# Splitting threshold of the amphoteric trap-capacitance peak

## Statement

Consider $N$ identical, independent centres per area at the interface between silicon and its gate dielectric. Each has a nondegenerate positive state, a spin-doublet neutral state and a nondegenerate negative state, with correlation energy $U$. The centres are in equilibrium at temperature $T$ with electrons of Fermi level $E_F$, measured from a silicon band edge at the interface. With

$$a=e^{U/(2kT)},\qquad x=\frac{E_F-E_m}{kT},$$

where $E_m$ is the Fermi level at which the mean charge vanishes, the trap capacitance per area is

$$C_{it}=\frac{q^2N}{kT}\,\frac{1+a\cosh x}{(a+\cosh x)^2}.$$

- For $U\le 2kT\ln 2$, that is $a\le 2$, it has one peak, at $x=0$, of height $\dfrac{q^2N}{kT}\dfrac{1}{1+a}$.
- For $U>2kT\ln 2$, that is $a>2$, it has two peaks, at $x=\pm\operatorname{arcosh}(a-2/a)$, each of height $\dfrac{q^2N}{kT}\dfrac{a^2}{4(a^2-1)}$.

Here $q>0$ is the elementary charge. If $\psi_s$ is the surface potential, $E_F$ changes by $q\,d\psi_s$, and $C_{it}=-dQ_{it}/d\psi_s$ with $Q_{it}$ the trapped charge per area.

## Smallest model: one orbital

Let one orbital of energy $\varepsilon$ hold electrons of either spin, with repulsion $U$ when both are present:

$$H=\varepsilon(n_\uparrow+n_\downarrow)+U\,n_\uparrow n_\downarrow .$$

Its four states are the following.

| State | Electrons | Charge | Energy |
|---|---|---|---|
| empty | 0 | $+q$ | $0$ |
| spin up | 1 | $0$ | $\varepsilon$ |
| spin down | 1 | $0$ | $\varepsilon$ |
| doubly occupied | 2 | $-q$ | $2\varepsilon+U$ |

The grand partition function is

$$Z=1+2e^{(E_F-\varepsilon)/kT}+e^{(2E_F-2\varepsilon-U)/kT}.$$

Setting $E_m=\varepsilon+U/2$ gives

$$Z=2e^{x}(\cosh x+a).$$

## Proof

The mean electron number is

$$\langle n\rangle=\frac{d\ln Z}{dx}=1+\frac{\sinh x}{\cosh x+a}.$$

It equals 1 at $x=0$, so $E_m$ is the level of zero mean charge. The trapped charge is $Q_{it}=qN(1-\langle n\rangle)$, hence

$$C_{it}=q^2N\frac{d\langle n\rangle}{dE_F}=\frac{q^2N}{kT}\,f,\qquad f=\frac{1+a\cosh x}{(a+\cosh x)^2}.$$

Put $y=\cosh x\ge 1$. Then

$$\frac{df}{dy}=\frac{a^2-2-ay}{(a+y)^3},$$

which is positive for $y<y_*$ and negative for $y>y_*$, where $y_*=a-2/a$. The condition $y_*>1$ reads $(a-2)(a+1)>0$, so it holds when $a>2$.

**Case $a\le 2$.** Here $y_*\le1$, and $f$ falls as $y$ rises from 1. The one maximum is at $x=0$, with $f=1/(1+a)$.

**Case $a>2$.** Here $f$ rises until $y=y_*$ and then falls. Each of the two values $x=\pm\operatorname{arcosh}y_*$ is a maximum, and $x=0$ is a minimum between them. Since $1+ay_*=a^2-1$ and $a+y_*=2(a^2-1)/a$,

$$f_*=\frac{a^2}{4(a^2-1)}.$$

The peaks rise above the central minimum by

$$f_*-\frac1{1+a}=\frac{(a-2)^2}{4(a^2-1)}.$$

At $a=2$ this difference vanishes and both height formulas give $1/3$. ∎

How does the shape of the capacitance peak change as $a$ passes through 2? The plot shows $f$ against $x$ for $a=1$, 2, 4 and 8. The single peak becomes lower and flat-topped at $a=2$, and for larger $a$ it is split into two peaks that move apart while the minimum between them deepens.

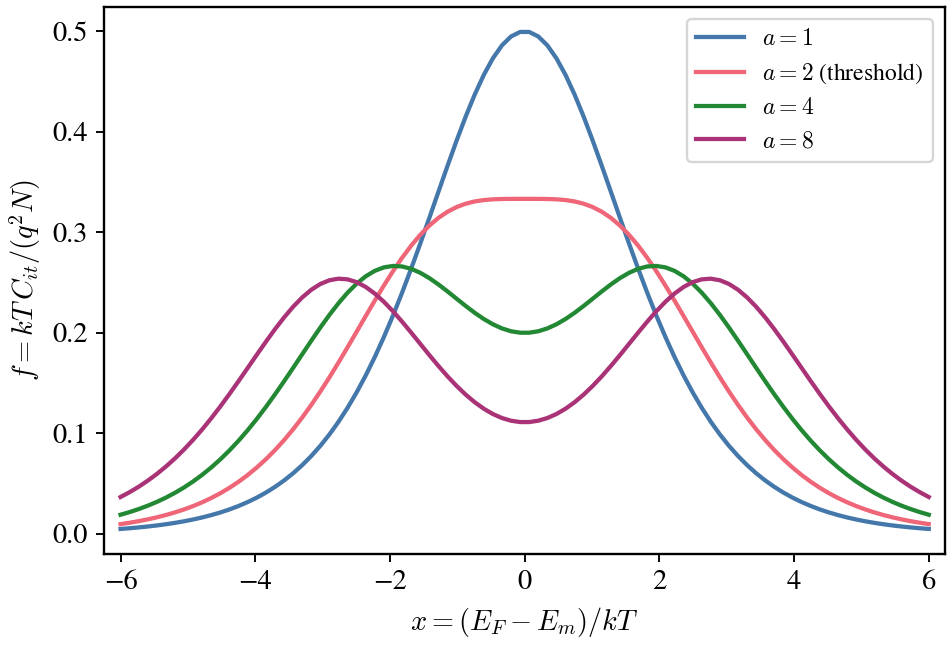

## Comparison with the general centre

Let the three charge states have arbitrary energies $E_+,E_0,E_-$ independent of $E_F$, and define $U=E_++E_--2E_0$. With $E_m=(E_--E_+)/2$,

$$e^{-E_+/kT}+2e^{(E_F-E_0)/kT}+e^{(2E_F-E_-)/kT}=2e^{-E_+/kT}e^{x}(\cosh x+a).$$

The extra factor does not depend on $E_F$ and drops out of $d\ln Z/dx$. The one-orbital model therefore gives the same capacitance curve, threshold and heights as the general centre.

## Numbers

Take a hypothetical screened centre with assumed $U=$ 30 meV and assumed density $N=$ 10¹² cm⁻², both independent of temperature. The table compares 300 K with 200 K.

| Quantity | 300 K | 200 K |
|---|---|---|
| $2kT\ln2$ (meV) | 35.8 | 23.9 |
| $a$ | 1.79 | 2.39 |
| Number of peaks | 1 | 2 |
| Peak positions $E_F-E_m$ (meV) | 0 | ± 17.3 |
| $f$ at $x=0$ | 0.359 | 0.295 |
| $f$ at a peak | 0.359 | 0.303 |
| Peak $C_{it}/q^2$ (cm⁻² eV⁻¹) | 1.39 × 10¹³ | 1.76 × 10¹³ |

At 300 K, $U$ lies below the threshold, so the peak is single and its height follows from $1/(1+a)$. The split-peak formula does not apply there, because $y_*=$ 0.667 is less than 1 and no real $x$ satisfies $\cosh x=y_*$.

For this centre the threshold is crossed at

$$T_s=\frac{U}{2k\ln2},$$

which is 251 K. Above $T_s$ the model has one peak; below it, two.